CHARGE-SHARING DROOP: SOLUTION KEY (20 marks)

QUESTION

A discharged gate cluster of capacitance S is suddenly connected to a local reservoir of capacitance D, which has been charged to V = 0.8 V. The reservoir can be enlarged by identical capacitor banks, each of capacitance B = 400 fF, charged to V beforehand. The droop ΔV is the fall of the reservoir voltage, read after the voltages have equalised and before the supply responds.

The following data were made for this exercise and rounded to whole millivolts:

  no bank:    ΔV₀ = 157 mV
  one bank:   ΔV₁ = 62 mV
  two banks:  ΔV₂ = 39 mV

Each reading has a standard uncertainty u = 1 mV, rounding included, and the errors of different readings are independent. The bank capacitance has a standard uncertainty u(B) = 2 fF, common to both banks and independent of the readings. V is taken as exact.

(a) Derive the fractional droop and the reservoir needed to keep it at or below x.
(b) Infer S and D from the first two readings.
(c) Derive their standard uncertainties.
(d) Test the model with the third reading.
(e) Find the capacitance X that must be added to the original reservoir for x = 5 %, with its uncertainty.

Premises: the capacitances are constant, and neither the supply nor leakage changes the total charge between connection and reading.

(a) DROOP AND REQUIREMENT [4 marks]

Before connection the charge is DV. Afterwards S and D share the voltage V′, so

  DV = (S + D)V′,  V′ = VD/(S + D).

The fractional droop is therefore

  δ = (V − V′)/V = S/(S + D).

For 0 < x < 1, the condition δ ≤ x gives S ≤ x(S + D), hence

  D ≥ S(1 − x)/x.

A series resistance in the connection leaves this result unchanged, because it does not enter the charge balance.

(b) INFERENCE OF S AND D [4 marks]

The reading without a bank fixes the ratio D/S alone: multiplying S and D by the same factor leaves δ₀ unchanged. The known bank supplies the scale. With δᵢ = ΔVᵢ/V,

  δ₀ = S/(S + D),  δ₁ = S/(S + D + B).

The first equation gives S + D = S/δ₀ and the second gives S + D + B = S/δ₁. Subtraction yields B = S(1/δ₁ − 1/δ₀). With g = δ₀ − δ₁,

  S = Bδ₀δ₁/g,
  D = S(1 − δ₀)/δ₀ = Bδ₁(1 − δ₀)/g.

The data give δ₀ = 0.1963 and δ₁ = 0.0775, so

  S = 51.2 fF,  D = 210 fF.

(c) UNCERTAINTIES [5 marks]

Errors are carried to first order. Differentiation at fixed B gives

  ∂S/∂δ₀ = −Bδ₁²/g²          ∂S/∂δ₁ = Bδ₀²/g²
  ∂D/∂δ₀ = −Bδ₁(1 − δ₁)/g²    ∂D/∂δ₁ = Bδ₀(1 − δ₀)/g²

Both S and D are proportional to B, so an error in B changes them by the same fraction. Each δᵢ has the standard uncertainty u/V. Adding the independent contributions in quadrature gives

  u(S)² = (Bu/(Vg²))² [δ₁⁴ + δ₀⁴] + (S u(B)/B)²
  u(D)² = (Bu/(Vg²))² [δ₁²(1 − δ₁)² + δ₀²(1 − δ₀)²] + (D u(B)/B)²

Contributions, in the order ΔV₀, ΔV₁, B:

  to S:  0.21, 1.4, 0.26 fF
  to D:  2.5, 5.6, 1.0 fF

The reading with one bank contributes most to both. The results are

  S = 51.2 ± 1.4 fF,
  D = 210 ± 6 fF.

Check of the linear step: raising ΔV₁ by u and repeating the full inversion changes S by 1.38 fF, against 1.37 fF from the derivative.

The cluster's design value, withheld until this point and also made for the exercise, is 50 fF. It differs from the inferred S by less than u(S).

(d) TEST WITH THE THIRD READING [3 marks]

The reciprocal droop, 1/δ = 1 + (reservoir capacitance)/S, rises by B/S with each bank. Hence 1/δ₂ = 2/δ₁ − 1/δ₀, or

  δ₂ = δ₀δ₁/(2δ₀ − δ₁).

B has cancelled, so its uncertainty does not affect this test. The predicted droop is 38.6 mV. Its derivatives are

  ∂δ₂/∂δ₀ = −δ₁²/(2δ₀ − δ₁)²,  ∂δ₂/∂δ₁ = 2δ₀²/(2δ₀ − δ₁)²,

which give the prediction a standard uncertainty

  u_p = u√(δ₁⁴ + 4δ₀⁴)/(2δ₀ − δ₁)² = 0.78 mV.

The third reading was not used in the prediction, so the difference between them has the standard uncertainty √(u² + u_p²) = 1.3 mV. The actual difference is 0.37 mV, which is smaller. The third reading is consistent with the model.

(e) CAPACITANCE TO ADD [4 marks]

The total reservoir must reach S(1 − x)/x, which is 973 fF. The part to add is

  X = S(1 − x)/x − D = Bδ₁(δ₀ − x)/(xg) = 764 fF.

S and D come from the same readings, so their errors are correlated. Differentiating X directly takes this into account:

  ∂X/∂δ₀ = Bδ₁(x − δ₁)/(xg²),  ∂X/∂δ₁ = Bδ₀(δ₀ − x)/(xg²),

  u(X)² = (u/V)² [(∂X/∂δ₀)² + (∂X/∂δ₁)²] + (X u(B)/B)².

Thus

  X = 764 ± 21 fF.

Treating S and D as independent would give 27 fF for the uncertainty. That value is too large: each source of error moves S and D in the same direction, and X contains them with opposite signs.

At the best estimate one bank is too little and two banks suffice. With two banks the predicted droop lies 1.4 mV below the limit xV = 40 mV. This margin is more than one but less than two standard uncertainties u_p.

The plot below shows the droop ΔV against the capacitance added to the original reservoir, for V = 0.8 V and the inferred S = 51.2 fF and D = 210 fF, together with the three readings. The curve passes through the first two readings by construction, and it meets the limit xV at X, between one bank and two.

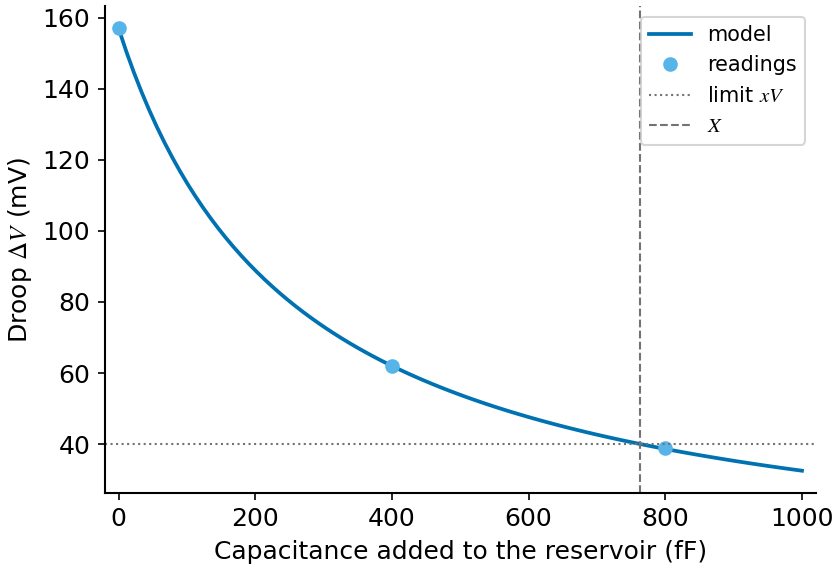

FINAL ANSWERS

  S = 51.2 ± 1.4 fF
  D = 210 ± 6 fF
  X = 764 ± 21 fF for a droop limit of 5 %